Irreversible addition in the survival of cluster anions

STATEMENT

Carbon cluster anions in an acetylene deposition plasma are modelled as a ladder of sizes i = 1, 2, 3, … . A seed anion has size 1, and each addition of one carbon-bearing radical raises the size by one. Seeds are injected at the steady rate J₁ per unit volume. The radical density is n, the addition coefficient is k, and a = k n is the addition rate of one cluster. Each cluster leaves the ladder at the loss rate w. Both rates are independent of size.

If an added unit is never removed, the rate at which clusters complete m additions is

J₀ = J₁ [a/(a + w)]^m.

The assumption examined here is the irreversibility of addition. Let clusters of size 2 and above also lose one added unit at the rate d, dropping one size while remaining anions on the ladder. A particle is counted as born when a cluster first reaches size m + 1, and it is not returned to the ladder afterwards. To first order in d, at fixed m, the birth rate J obeys

ln(J/J₀) = −(m − 1) ε, with ε = d w/(a + w)².

The correction contains the product of removal and loss. Removal without loss leaves the steady birth rate unchanged. With loss present, removal makes a cluster repeat an addition and run the risk of loss once more.

For d < a + w the full ladder satisfies

(m − 1) ln(1 + ε) ≤ −ln(J/J₀) ≤ (m − 1) ε/[1 − d/(a + w)].

In the model plasma specified below, the first correction lowers the birth rate by 14.5 percent.

PREMISES AND CONVENTIONS

The plasma is uniform, and n, k, w, d and J₁ are constant in time. Clusters do not react with one another, so each one moves on the ladder independently. The possible events of a cluster are independent random events with constant rates. A neutralised cluster counts as lost and does not return. A seed has no added unit to remove, so the rate d acts from size 2 upward.

All J are rates per unit volume. N_i is the number density of clusters of size i. The abbreviations are s = a + w, p = a/s, r = w/a and q = d/a. In these terms ε = q r/(1 + r)².

WHERE THE ASSUMPTION ENTERS

With removal included, the steady balances are

size 1: J₁ + d N₂ = (a + w) N₁,
sizes 2 to m − 1: a N_(i−1) + d N_(i+1) = (a + w + d) N_i,
size m: a N_(m−1) = (a + w + d) N_m,

for m ≥ 3. The last line has no return term because a cluster that reaches size m + 1 is counted and taken off the ladder. The birth rate is J = a N_m.

Irreversibility enters when d is set to zero. Each balance then links a size to the one below it alone:

N₁ = J₁/s and N_i = (a/s) N_(i−1) = p N_(i−1).

Repeated substitution gives N_m = (J₁/s) p^(m−1). Multiplication by a gives J₀ = J₁ p^m, the result for irreversible growth.

With d > 0 the density at size i also depends on the density at size i + 1. The chance of advancing from a given size then depends on the sizes below it, because a cluster may drop and climb again. The survival probability remains a product of m factors, but these factors are no longer equal.

PROOF OF THE FIRST CORRECTION

Let h_i be the probability that a cluster now at size i reaches size i + 1 before it is lost. Drops to smaller sizes on the way are allowed. A cluster must pass every size in turn, so

J = J₁ h₁ h₂ … h_m.

At size 1 the next event is an addition or a loss. Hence h₁ = a/(a + w) = p.

At size i ≥ 2 the next event is an addition with probability a/(s + d), a loss with probability w/(s + d), or a removal with probability d/(s + d). After a removal the cluster must first return from size i − 1 to size i, with probability h_(i−1), and then advance from i, with probability h_i. Therefore

h_i = a/(s + d) + [d/(s + d)] h_(i−1) h_i.

Solving for h_i gives the recursion

h_i = a/[s + d (1 − h_(i−1))].

At zeroth order in d every h_i equals p. Inserting h_(i−1) = p in the term that already carries d gives, for i ≥ 2,

h_i = p [1 − (d/s)(1 − p)] + terms of order d².

Since 1 − p = w/s, the bracket is 1 − d w/s² = 1 − ε. The factor h₁ has no correction. Adding the logarithms of the other m − 1 factors gives ln(J/J₀) = −(m − 1) ε to first order, as stated.

The two parts of ε have separate meanings. The factor d/s is the first-order probability that a removal interrupts the stay at a given size. The factor w/s is the probability that the cluster is lost while it repeats the missing addition. Their product is the survival lost per size.

If w = 0, then h₁ = 1, and the recursion gives h_i = 1 at every size. Thus J = J₁ for any finite d. This holds beyond first order.

PROOF OF THE BOUNDS

Write g_i = 1 − h_i. The recursion becomes

p/h_i = 1 + (d/s) g_(i−1).

Since h₁ = p and the denominator in the recursion is at least s, every h_i is at most p. Thus g_(i−1) ≥ w/s, which gives p/h_i ≥ 1 + ε. Taking logarithms and adding the m − 1 terms gives the lower bound on −ln(J/J₀).

For the upper bound, the recursion gives

g_i = (w + d g_(i−1))/(s + d g_(i−1)) ≤ (w + d g_(i−1))/s.

Suppose g_(i−1) ≤ w/(s − d), with d < s. Then

g_i ≤ [w + d w/(s − d)]/s = w/(s − d).

The supposition holds at size 1, where g₁ = w/s, so it holds at every size by induction. Consequently p/h_i ≤ 1 + ε/(1 − d/s). The inequality ln(1 + y) ≤ y for y ≥ 0 completes the upper bound.

The first-order exponent (m − 1) ε can therefore be too small by at most the fraction d/(s − d) of itself. It can be too large by at most the fraction ε/2, because ln(1 + ε) ≥ ε − ε²/2. Neither fraction depends on m.

SIZE IN THE MODEL ACETYLENE PLASMA

The model takes loss to be neutralisation by positive ions, so w = k₊ n₊. All of the following rate parameters and densities are assumed:

addition coefficient k = 10⁻⁹ cm³ s⁻¹,
radical density n = 10¹² cm⁻³,
neutralisation coefficient k₊ = 10⁻⁷ cm³ s⁻¹,
positive-ion density n₊ = 10⁹ cm⁻³,
removal rate d = 100 s⁻¹,
seed injection J₁ = 10¹⁰ cm⁻³ s⁻¹.

A particle is defined by m = 20 additions. The results below belong to this model.

The addition rate is a = 1000 s⁻¹ and the loss rate is w = 100 s⁻¹, so r = 0.100. Irreversible growth gives the survival fraction J₀/J₁ = 0.149 and the birth rate J₀ = 1.49 × 10⁹ cm⁻³ s⁻¹.

With removal, ε = 0.00826 and the correction exponent is (m − 1) ε = 0.157. The first-order birth rate, in exponential form, is J₀ exp[−(m − 1) ε] = 1.27 × 10⁹ cm⁻³ s⁻¹. Solving all the balances gives 1.25 × 10⁹ cm⁻³ s⁻¹.

The bounds place J/J₀ between 0.8414 and 0.8552. The full ladder gives 0.8441.

The table changes d and keeps the other parameters. The second column is the first correction in exponential form, and the third is the solution of all the balances. The last column shows what follows if removal is wrongly counted as permanent loss at sizes 2 to m.

d (s⁻¹) | exp[−(m − 1) ε] | J/J₀, full ladder | J/J₀, removal counted as loss
10 | 0.9844 | 0.9843 | 0.8420
100 | 0.8547 | 0.8441 | 0.1914
300 | 0.6243 | 0.5488 | 0.01023

In each row the full ladder lies below the first-order exponential. The last column has the first-order exponent (m − 1) d/s in place of (m − 1) d w/s². It overstates the first correction by the factor s/w = (1 + r)/r, which is 11 here. A removed unit can be added again, whereas a lost cluster does not return.

CONSEQUENCES FOR THE SENSITIVITY TO LOSS

Define the sensitivity S = −d ln J/d ln w at fixed J₁, a, d and m. A value of one means that a small fractional rise in w produces an equal fractional fall in J.

For irreversible growth, ln(J₀/J₁) = −m ln(1 + r), so

S₀ = m r/(1 + r) = m w/(a + w).

It exceeds one when (m − 1) w/(k n) > 1. The left side is 1.90 in the model plasma, and S₀ = 1.82. For r ≥ 0 the inequalities r − r²/2 ≤ ln(1 + r) ≤ r place J₀/J₁ between exp(−m r) and exp(−m r + m r²/2). The simple exponential law in w therefore follows when m r²/2 is small compared with one.

Differentiating the first correction adds

ΔS = (m − 1) q r (1 − r)/(1 + r)³.

Removal thus raises the sensitivity, to first order, when w < a and lowers it when w > a. In the model plasma ΔS = 0.128.

The sign change follows from the shape of ε as a function of w. At fixed a and d, ε rises from zero, reaches d/(4a) at w = a, and falls again. When loss is weak, a repeated addition carries little risk. When loss is strong, a cluster is seldom present long enough for a removal to intervene: the removal probability d/s itself falls as w rises.

The plot below shows J/J₀ against the positive-ion density n₊, which sets w = k₊ n₊, for d = 100 s⁻¹ and d = 300 s⁻¹, with k₊, a = 1000 s⁻¹ and m = 20 held fixed. Every curve has its minimum near w = a and rises towards one on both sides. When loss is weak, the full ladder lies below the first-order exponential, and the gap is wider for the larger d.

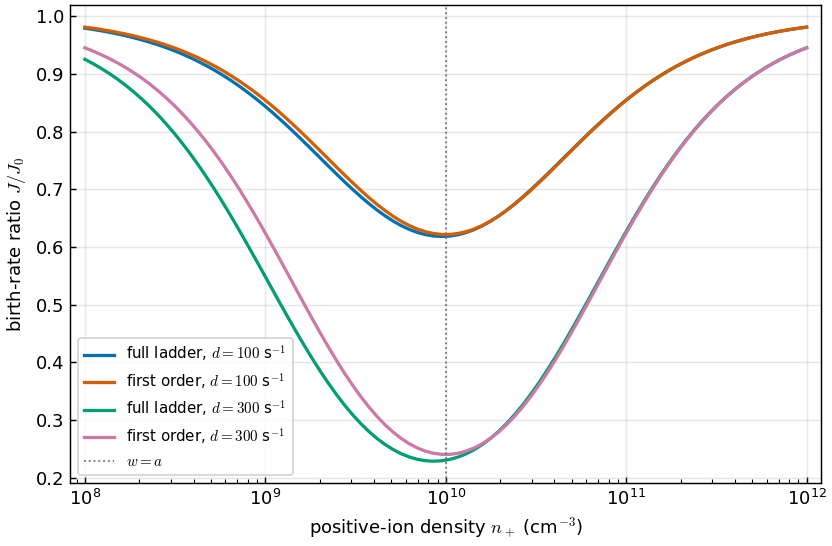

A doubling of the positive-ion density shows the combined effect. It doubles w when the other parameters stay fixed. Irreversible growth then predicts that the birth rate falls to 0.175 of its former value. With the first correction the fraction becomes 0.158.

CONSEQUENCE FOR AN INFERRED LOSS RATE

Suppose J, J₁, a and m are known and the irreversible formula is solved for the loss rate. The apparent value is

w_app = a [(J₁/J)^(1/m) − 1].

If removal occurs, w_app absorbs its effect. The definition gives m ln(1 + w_app/a) = −ln(J/J₁). Inserting the first correction gives

m ln(1 + w_app/a) = m ln(1 + r) + (m − 1) ε.

Expansion about w_app = w then yields

w_app = w {1 + [(m − 1)/m] d/(a + w)} + terms of order d².

For the model plasma the first-order excess of w_app over w is 8.64 percent. Applying the irreversible formula to the birth rate of the full ladder gives an excess of 9.36 percent.

The irreversible formula can thus reproduce the birth rate at one chosen m with a shifted loss rate. The shift depends on the radical density through a = k n, so the same w_app cannot be carried over to another radical density without correction.